# Slip flow in a long round tube: margin comments

**"Consider slow isothermal flow in a long tube."**
The premises behind this phrase are as follows.

- The tube has radius $a$ and length $L\gg a$, and its wall is at rest. The gas is ideal, has molecular mass $m$, and is at the wall temperature $T$ throughout.
- The flow is steady, laminar and axisymmetric. The pressure $p(z)$ is uniform over each cross-section and falls along the axis, with $G=-\mathrm dp/\mathrm dz>0$.
- The viscosity $\mu$ depends on $T$ but not on $p$.
- Inertia and axial gradients of viscous stress are dropped from the momentum balance.
- The mean free path is small compared with $a$, and terms beyond first order in their ratio are dropped from the wall condition.

The density is $\rho=mp/(k_BT)$ and the mean thermal speed is $\bar c=\sqrt{8k_BT/(\pi m)}$.

**"The mean free path $\lambda$."**
The symbol needs a convention, because a numerical factor in $\lambda$ passes straight into the slip length. Here $\lambda$ is defined through the viscosity:

$$\mu=\tfrac12\rho\bar c\lambda,\qquad \lambda=\frac{2\mu}{\rho\bar c}=\frac{\mu}{p}\sqrt{\frac{\pi k_BT}{2m}} .$$

The last form follows by inserting $\rho$ and $\bar c$. If another source writes $\mu=\beta\rho\bar c\lambda'$, then $\lambda=2\beta\lambda'$, and its $\lambda'$ must be multiplied by $2\beta$ before it is used below.

**"At the wall the gas slips."**
Let $y$ be the distance from the wall into the gas, $u(y)$ the velocity along the tube, $u'=\mathrm du/\mathrm dy$ at the wall, and $u_s$ the gas velocity extrapolated to $y=0$. Maxwell's model has two premises.

1. Molecules arriving at the wall have the velocity distribution of the sheared gas, continued up to the wall.
2. A fraction $f$ of them, with $0<f\le1$, chosen without regard to velocity, leaves diffusely with zero mean tangential velocity. The remainder is reflected specularly and keeps its tangential velocity.

Let $\mathbf C$ be the molecular velocity relative to the gas. To first order in the shear, the distribution is

$$F=F_M(C)\left[1-B(C)\,C_yC_z\,u'\right],$$

where $F_M$ is the Maxwell distribution and $B$ depends on the speed alone. The viscosity fixes the normalisation of $B$, since the shear stress is the flux of tangential momentum:

$$m\int B\,C_y^2C_z^2F_M\,\mathrm d^3C=\mu .$$

**"Half the stress is carried by the arriving molecules."**
This is a symmetry statement. The tangential momentum brought to unit area of wall in unit time is

$$M_i=\int_{C_y<0}m(-C_y)(u_s+C_z)F\,\mathrm d^3C .$$

Multiply out the four terms.

- The product of $u_s$ and $F_M$ gives $m u_s$ times the arrival rate $n\bar c/4$, where $n=\rho/m$. This is $\rho\bar cu_s/4$.
- The product of $u_s$ and the shear term is odd in $C_z$ and vanishes.
- The product of $C_z$ and $F_M$ is odd in $C_z$ and vanishes.
- The product of $C_z$ and the shear term is $+mB\,C_y^2C_z^2F_Mu'$. It is even in $C_y$, so the half-space integral is half the full one, $\mu u'/2$.

Hence

$$M_i=\tfrac14\rho\bar cu_s+\tfrac12\mu u' .$$

**"Balancing momentum gives the slip length."**
Specular molecules carry $(1-f)M_i$ away, and diffuse ones carry away none. The wall therefore receives $fM_i$.

This must equal the shear stress $\mu u'$ in the adjoining gas. The pressure gradient also pushes on the layer between, but for a layer of thickness $\delta$ that force per wall area is about $G\delta$, against a wall stress $Ga/2$ derived below. With $\delta$ of order $\lambda$, the ratio is of order $\lambda/a$, and keeping it would alter $u_s$ at the next order. To first order, then,

$$f\left(\tfrac14\rho\bar cu_s+\tfrac12\mu u'\right)=\mu u' .$$

Solve for $u_s$:

$$u_s=\frac{4\mu u'}{\rho\bar c}\left(\frac1f-\frac12\right)=\frac{2-f}{f}\,\frac{2\mu}{\rho\bar c}\,u'=s\,u',\qquad s=\frac{2-f}{f}\,\lambda .$$

In the tube $y=a-r$, so $u'=-\mathrm du/\mathrm dr$ and the wall condition reads

$$u(a)=-s\left.\frac{\mathrm du}{\mathrm dr}\right|_{r=a} .$$

The minus sign makes the slip velocity positive, because $u$ decreases towards the wall.

**"The velocity profile is a shifted parabola."**
Take a coaxial gas cylinder of radius $r$ and length $\mathrm dz$. The net pressure force on its ends is $\pi r^2G\,\mathrm dz$. The viscous drag on its side is $2\pi r\,\mathrm dz\,(-\mu\,\mathrm du/\mathrm dr)$. Without inertia they are equal:

$$\frac{\mathrm du}{\mathrm dr}=-\frac{Gr}{2\mu} .$$

No wall condition has entered so far. At given $G$ the wall stress is therefore $Ga/2$ with or without slip. The wall condition now gives $u(a)=Gas/(2\mu)$, and integration from $r$ to $a$ gives

$$u(r)=\frac{G}{4\mu}\left(a^2-r^2+2as\right) .$$

Slip adds the same velocity at every radius and leaves the curvature of the profile unchanged.

**"Integration yields the factor $1+4s/a$."**
The volume flow through the cross-section is

$$\dot V=\int_0^a2\pi r\,u\,\mathrm dr=\frac{\pi G}{2\mu}\left(\frac{a^4}{2}-\frac{a^4}{4}+a^3s\right)=\frac{\pi a^4G}{8\mu}\left(1+\frac{4s}{a}\right) .$$

The density is uniform over the cross-section, so the local mass flow is

$$\boxed{\;\dot m=\rho\dot V=\frac{\pi a^4\rho}{8\mu}\left(1+\frac{4s}{a}\right)\left(-\frac{\mathrm dp}{\mathrm dz}\right)\;}$$

The 4 can be read from two velocities. Without slip the mean velocity is $Ga^2/(8\mu)$. The added uniform velocity is $Gas/(2\mu)$. Their ratio is $4s/a$.

**"Slip acts like a wider tube."**
This holds to first order. A no-slip tube of radius $a+s$ at the same $G$ carries more volume by the factor $(1+s/a)^4=1+4s/a+6s^2/a^2+\dots$. The linear terms agree and the quadratic ones do not, since the slip formula has none.

**"The extra throughput does not depend on pressure."**
Three things must be said first: which flow is meant, what is held fixed, and why $s$ may vary along the tube.

Throughput is $q=p\dot V$. Since $\dot m=mq/(k_BT)$, steady isothermal flow has the same $q$ at every $z$, whereas $\dot V$ grows as $p$ falls. The slip length also grows as $p$ falls, but the product $sp$ is constant:

$$sp=\frac{2-f}{f}\,\mu w,\qquad w=\sqrt{\frac{\pi k_BT}{2m}}=\frac{\pi}{4}\bar c .$$

The local law becomes

$$q=-\frac{\pi a^4}{8\mu}\left(p+\frac{4sp}{a}\right)\frac{\mathrm dp}{\mathrm dz} .$$

Integrate from the inlet pressure $p_1$ to the outlet pressure $p_2$, taking $f$ as constant along the wall:

$$qL=\frac{\pi a^4}{8\mu}\left[\frac{p_1^2-p_2^2}{2}+\frac{4sp}{a}(p_1-p_2)\right] .$$

With $\Delta p=p_1-p_2$ and $\bar p=(p_1+p_2)/2$, the first term in the bracket is $\bar p\,\Delta p$. Hence

$$q=\underbrace{\frac{\pi a^4\bar p\,\Delta p}{8\mu L}}_{q_0}+\underbrace{\frac{2-f}{f}\,\frac{\pi a^3w\,\Delta p}{2L}}_{q_s} .$$

At fixed $\Delta p$, $T$, $f$, $a$ and $L$, the extra throughput $q_s$ is independent of $\bar p$. The viscosity has cancelled from it as well: a more viscous gas shears less under the same $G$, but its slip length is longer in proportion.

The relative gain does depend on pressure. It is $q_s/q_0=4\bar s/a$, where $\bar s$ is the slip length at $\bar p$, and it falls as $1/\bar p$. The local factor thus carries over to the whole tube if $s$ is taken at the arithmetic mean pressure.

**"Inertia is neglected."**
The size of the dropped term follows from the mass balance. Let $\bar u$ be the mean velocity over the cross-section. Constant $\rho\bar u$ with $\rho\propto p$ gives $\bar u\propto1/p$, so $\mathrm d\bar u/\mathrm dz=\bar uG/p$ and

$$\rho\bar u\frac{\mathrm d\bar u}{\mathrm dz}=\frac{\rho\bar u^2}{p}\,G=\frac{m\bar u^2}{k_BT}\,G .$$

Formed with the mean velocity, the ratio of inertia to pressure gradient is $m\bar u^2/(k_BT)$. It is largest at the outlet, where $\bar u$ is largest.

**"Example: an argon feed line."**
Argon as process gas flows at 300 K through a tube of inner diameter 2 mm, so $a=d/2$, and length 0.5 m. The end pressures are 550 Pa and 450 Pa, with mean 500 Pa. The atomic mass is 39.95 amu. The viscosity, 2.2 × 10⁻⁵ Pa s, and the diffuse fraction, $f=$ 0.9, are assumed, so the results are those of this model gas and wall.

| Quantity | Value |
|---|---|
| $w$ | 313 m/s |
| $\lambda$ at $\bar p$ | 0.0138 mm |
| $\bar s$ | 0.0168 mm |
| $4\bar s/a$ | 0.0674 |
| $q_0$, without slip | 0.00178 Pa m³/s |
| $q_s$, extra | 1.20 × 10⁻⁴ Pa m³/s |
| $q=q_0+q_s$ | 0.00191 Pa m³/s |
| $\dot m=mq/(k_BT)$ | 3.05 × 10⁻⁸ kg/s |

At the outlet, where both ratios are largest, $\lambda/a$ is 0.0153 and $m\bar u^2/(k_BT)$ is 2.91 × 10⁻⁵. Slip raises the throughput of this line by 6.74 %. If the mean pressure is doubled at the same pressure difference, $q_s$ keeps its value and the relative gain drops to 3.37 %.

Throughput is plotted against the mean pressure $\bar p$ in its two parts, $q_0$ and $q_s$, with $\Delta p$ fixed at 100 Pa and the tube, temperature, viscosity and $f$ of the example. The no-slip part rises in proportion to $\bar p$ while the extra part stays level, so the widening gap between them on the logarithmic scale is the falling relative gain.

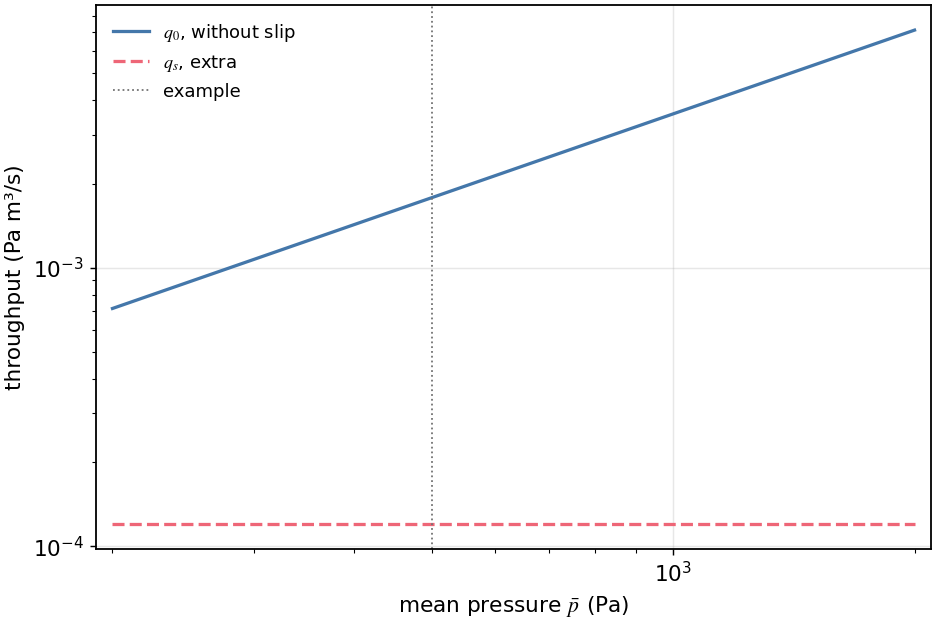

